# Where electron multiplication stops helping

Electron multiplication shrinks the read noise relative to the signal, but it also makes the charge itself noisier. The first effect does not depend on the signal level; the second grows with it. I want the level at which they cancel.

## Premises and conventions

I compare two readings of the same pixel: one without multiplication, and one through a multiplication register of mean gain $G>1$.

1. The number $K$ of detected electrons per pixel and readout is Poisson distributed with mean $N$. The quantum efficiency $\eta$ is the same in both cases, so equal illumination means equal $N$.
2. Each electron entering the register produces a random number $M$ of output electrons, with mean $G$. Different electrons multiply independently of one another and of $K$.
3. The output amplifier adds a zero-mean error $R$ of standard deviation $s$, independent of the charge. I express $s$ in electrons at the amplifier input, after the register. It has the same value with and without multiplication.
4. Transfer loses no charge, no stage saturates, and the response is linear. Digitisation adds no noise. At first I also leave out dark charge and charge generated by clocking.

The signal-to-noise ratio (SNR) is the mean signal divided by the standard deviation of a single reading. Dividing a reading by a known constant changes both in proportion, so I may refer everything to the register input.

For the multiplication noise I use the convention

$$F^2=\frac{\langle M^2\rangle}{G^2}=1+\frac{\operatorname{Var}M}{G^2}.$$

Thus $F^2$ is a ratio of variances and $F$ a ratio of standard deviations. Noiseless multiplication has $F^2=1$.

## The two signal-to-noise ratios

Without multiplication the reading is $K+R$. Its mean is $N$. The Poisson variance $N$ and the amplifier variance $s^2$ add because the two are independent:

$$\mathrm{SNR}_1=\frac{N}{\sqrt{N+s^2}}.$$

With multiplication the reading is

$$X=\sum_{i=1}^{K}M_i+R .$$

For fixed $K$ its mean is $KG$ and its variance is $K\operatorname{Var}M+s^2$. The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:

$$\operatorname{Var}X=\langle K\rangle\operatorname{Var}M+s^2+G^2\operatorname{Var}K .$$

For a Poisson variable $\langle K\rangle=\operatorname{Var}K=N$, so

$$\operatorname{Var}X=N\left(\operatorname{Var}M+G^2\right)+s^2=F^2G^2N+s^2 .$$

The mean of $X$ is $GN$. Dividing the mean by $G$ and the variance by $G^2$ gives

$$\mathrm{SNR}_G=\frac{N}{\sqrt{F^2N+s^2/G^2}} .$$

The read noise has dropped from $s$ to $s/G$, while the shot-noise variance has risen from $N$ to $F^2N$.

## The crossover

Both ratios have the same positive numerator, so multiplication helps precisely when it lowers the variance under the root. I subtract the multiplied variance from the unmultiplied one:

$$\begin{aligned}
\Delta &=(N+s^2)-\left(F^2N+\frac{s^2}{G^2}\right)\\
&=s^2\left(1-\frac1{G^2}\right)-(F^2-1)N .
\end{aligned}$$

The first term is the read-noise variance removed, and the second is the multiplication noise added. For $F^2>1$ I can factor this as

$$\Delta=(F^2-1)(N_*-N),\qquad
\boxed{N_*=\frac{s^2\left(1-1/G^2\right)}{F^2-1}} .$$

The factor $F^2-1$ is positive. Multiplication at gain $G$ therefore improves the SNR for $0<N<N_*$, leaves it unchanged at $N=N_*$, and lowers it for $N>N_*$. In incident photons per pixel the crossover lies at $N_*/\eta$.

If $F^2=1$, I must not divide. Then $\Delta=s^2(1-1/G^2)$ is positive at every signal level, and there is no crossover. The crossover is thus a consequence of the randomness of the gain.

To see how the advantage changes on either side, I take the squared ratio of the two SNRs,

$$\rho(N)=\frac{\mathrm{SNR}_G^2}{\mathrm{SNR}_1^2}=\frac{N+s^2}{F^2N+s^2/G^2},$$

and differentiate:

$$\frac{d\rho}{dN}=-\frac{s^2\left(F^2-1/G^2\right)}{\left(F^2N+s^2/G^2\right)^2}<0 .$$

The sign follows from $F^2>1>1/G^2$. As $N$ rises from zero without bound, $\rho$ falls steadily from $G^2$ towards $1/F^2$. The SNR can therefore improve by at most the factor $G$, approached at vanishing signal, and it can worsen by at most the factor $F$, approached at large signal.

## The excess noise of a multiplication register

To turn $N_*$ into a number I need $F^2$. I model the register as $m$ identical stages. In each stage every electron present independently creates one additional electron with probability $p$, where $0<p<1$, and otherwise creates none.

Let $Z_j$ be the number of electrons after $j$ stages, starting from $Z_0=1$. The next stage gives

$$Z_{j+1}=Z_j+B_j ,$$

where $B_j$, for fixed $Z_j$, is binomial with $Z_j$ trials and success probability $p$. The conditional mean of $Z_{j+1}$ is $(1+p)Z_j$, hence

$$\langle Z_j\rangle=(1+p)^j,\qquad G=(1+p)^m .$$

The conditional variance is $p(1-p)Z_j$. With $V_j=\operatorname{Var}Z_j$, the law of total variance gives

$$V_{j+1}=(1+p)^2V_j+p(1-p)(1+p)^j,\qquad V_0=0 .$$

I try the form

$$V_j=c\left[(1+p)^{2j}-(1+p)^j\right],$$

which satisfies $V_0=0$. Inserting it into the recursion, I find

$$\begin{aligned}
V_{j+1}-(1+p)^2V_j
&=c\left[(1+p)^{j+2}-(1+p)^{j+1}\right]\\
&=c\,p\,(1+p)^{j+1}.
\end{aligned}$$

This must equal $p(1-p)(1+p)^j$, so $c=(1-p)/(1+p)$. The recursion and its starting value determine every $V_j$, so this is the solution. After $m$ stages,

$$\operatorname{Var}M=V_m=\frac{1-p}{1+p}\,G(G-1),$$

and division by $G^2$ yields

$$F^2-1=\frac{1-p}{1+p}\left(1-\frac1G\right),\qquad p=G^{1/m}-1 .$$

## The crossover for the register

I insert this excess noise into $N_*$ and write $1-1/G^2=(1-1/G)(1+1/G)$. The factor $1-1/G$ cancels:

$$N_*=s^2\,\frac{1+p}{1-p}\left(1+\frac1G\right).$$

Both factors after $s^2$ exceed one. In this register model the crossover therefore lies above $s^2$ at every gain with $0<p<1$.

The approach to $s^2$ needs two conditions. The gain must be high, so that $1/G\to0$, and it must be spread over many stages, so that $p\to0$. Since

$$p=\exp\left(\frac{\ln G}{m}\right)-1,$$

the second condition means $\ln G/m\to0$. Under both conditions

$$F^2\to2,\qquad \frac{N_*}{s^2}\to1 .$$

High gain by itself does not suffice. If I keep $m$ fixed and raise $G$ towards $2^m$, then $p\to1$, the multiplication becomes noiseless, and $N_*$ diverges.

The limit $N_*\to s^2$ has a direct reading. With $F^2=2$ the register adds one further shot-noise variance $N$, while high gain removes the read-noise variance $s^2$. The exchange breaks even when the two are equal.

## Would a lower gain still help?

The crossover belongs to a chosen gain. To find out whether another gain would do better, I take the many-stage limit $p\to0$ at fixed $G$, where $F^2=2-1/G$ and

$$N_*=s^2\left(1+\frac1G\right).$$

This decreases with $G$, from $2s^2$ as $G\to1$ to $s^2$ as $G\to\infty$. Between these two levels, a low gain can help where a high gain harms.

I set $v=1/G$, with $0<v\le1$, and treat the gain as continuously adjustable. The variance referred to the input is

$$W(v)=N(2-v)+s^2v^2,\qquad W'(v)=-N+2s^2v,\qquad W''(v)=2s^2>0 .$$

For $N<2s^2$ the zero of $W'$ lies inside the interval. Since $W$ is convex, it is the minimum:

$$G_{\mathrm{opt}}=\frac{2s^2}{N},\qquad W_{\min}=2N-\frac{N^2}{4s^2}.$$

Compared with the unmultiplied variance, the saving is

$$N+s^2-W_{\min}=\left(s-\frac{N}{2s}\right)^2,$$

which is positive for $N<2s^2$ and vanishes at $N=2s^2$. For $N\ge2s^2$, $W'$ is negative throughout $0<v<1$, so the minimum sits at $v=1$, which is unit gain.

This gives two different answers to two different questions. In the many-stage limit, high gain stops helping at $s^2$, while an adjustable gain stops helping at $2s^2$.

## Dark charge and repeated frames

Suppose dark charge with Poisson mean $b$ joins the signal before the register, independently of it, and that I subtract its known mean from the reading. The signal in the numerator remains $N$, but the charge that carries shot noise is now $N+b$. The variance difference becomes

$$\Delta=(F^2-1)(N_*-N-b).$$

The crossover in signal moves down to $N_*-b$. If $b\ge N_*$, multiplication at this gain improves no positive signal. The quantity to compare with $N_*$ is thus the total charge in the pixel.

Now suppose a total of $T$ signal electrons is divided equally among $n$ independent frames, without dark charge, and the readings are summed. Each frame has mean $T/n$, and the variances add. The difference of the total variances is

$$n(F^2-1)\left(N_*-\frac Tn\right).$$

Multiplication helps when $T/n<N_*$. The criterion therefore applies to the charge per readout, and a total signal above $N_*$ can still benefit when it is spread over enough frames.

## Numerical illustration: a fast CCD output

I take a fast CCD output with 50 electrons rms read noise and a register gain of 1000. I assume a register of 500 stages and no dark charge. The results belong to this model register.

The multiplication probability per stage is

$$p=G^{1/m}-1=0.0139,$$

and the excess noise is

$$F^2=1+\frac{1-p}{1+p}\left(1-\frac1G\right)=1.972.$$

The read noise referred to the register input is $s/G=0.050$ electrons. The crossover follows as

$$N_*=\frac{s^2(1-1/G^2)}{F^2-1}=2573$$

detected electrons per pixel and readout. The high-gain, many-stage value is $s^2=2500$ electrons, and the finite register lies 2.9 percent above it.

I evaluate both SNRs at the crossover and at three chosen signal levels:

| Detected electrons $N$ | SNR without multiplication | SNR at gain 1000 |
|---:|---:|---:|
| 10 | 0.200 | 2.25 |
| 2573 | 36.1 | 36.1 |
| 3000 | 40.5 | 39.0 |
| 10000 | 89.4 | 71.2 |

At 10 electrons multiplication raises the SNR by a factor of 11.3. At 10000 electrons it multiplies the SNR by 0.796, which is a loss.

The row at 3000 electrons lies above $N_*$ but below $2s^2$. The many-stage formula suggests a gain of $2s^2/N=1.67$ there. With $p$ and $F^2$ recalculated for the 500-stage register at that gain, the SNR is 42.0, higher than both entries in the row. For this signal the gain of 1000 is harmful, and turning it down to 1.67 is better than switching multiplication off.

The plot below shows the ratio $\mathrm{SNR}_G/\mathrm{SNR}_1$ against $N$ at gains of 1000 and 2, for the 500-stage register with $s=50$ electrons and no dark charge. At gain 1000 the ratio falls through one at $N_*$. At gain 2 the improvement is smaller at low signal, but it persists to a higher signal level.

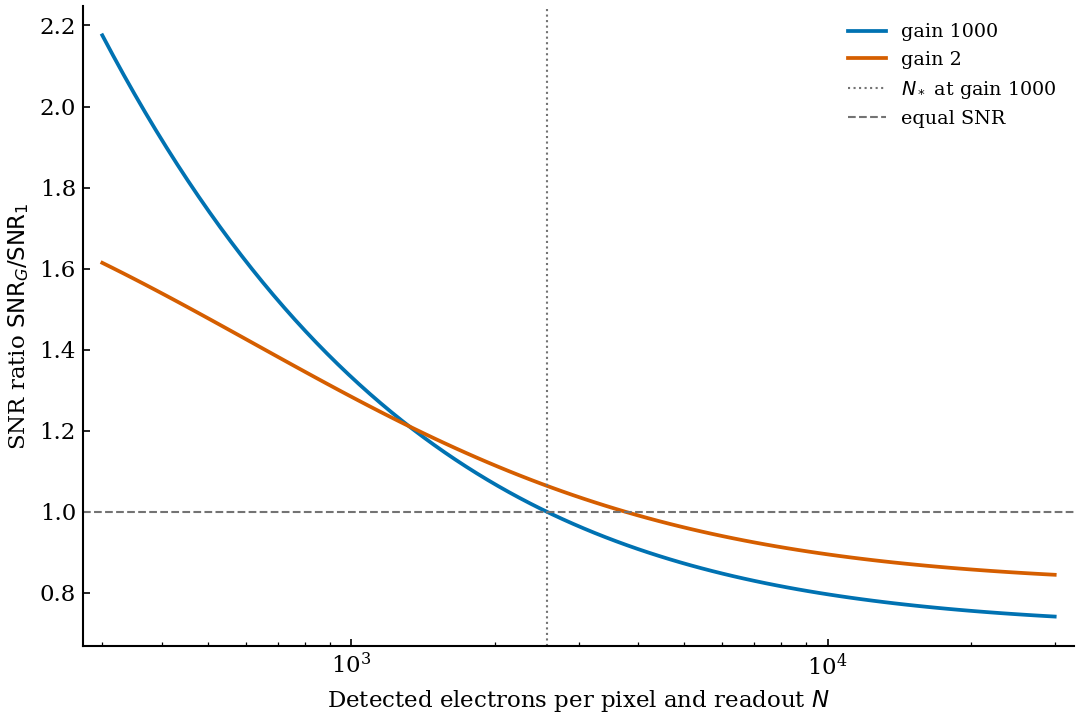

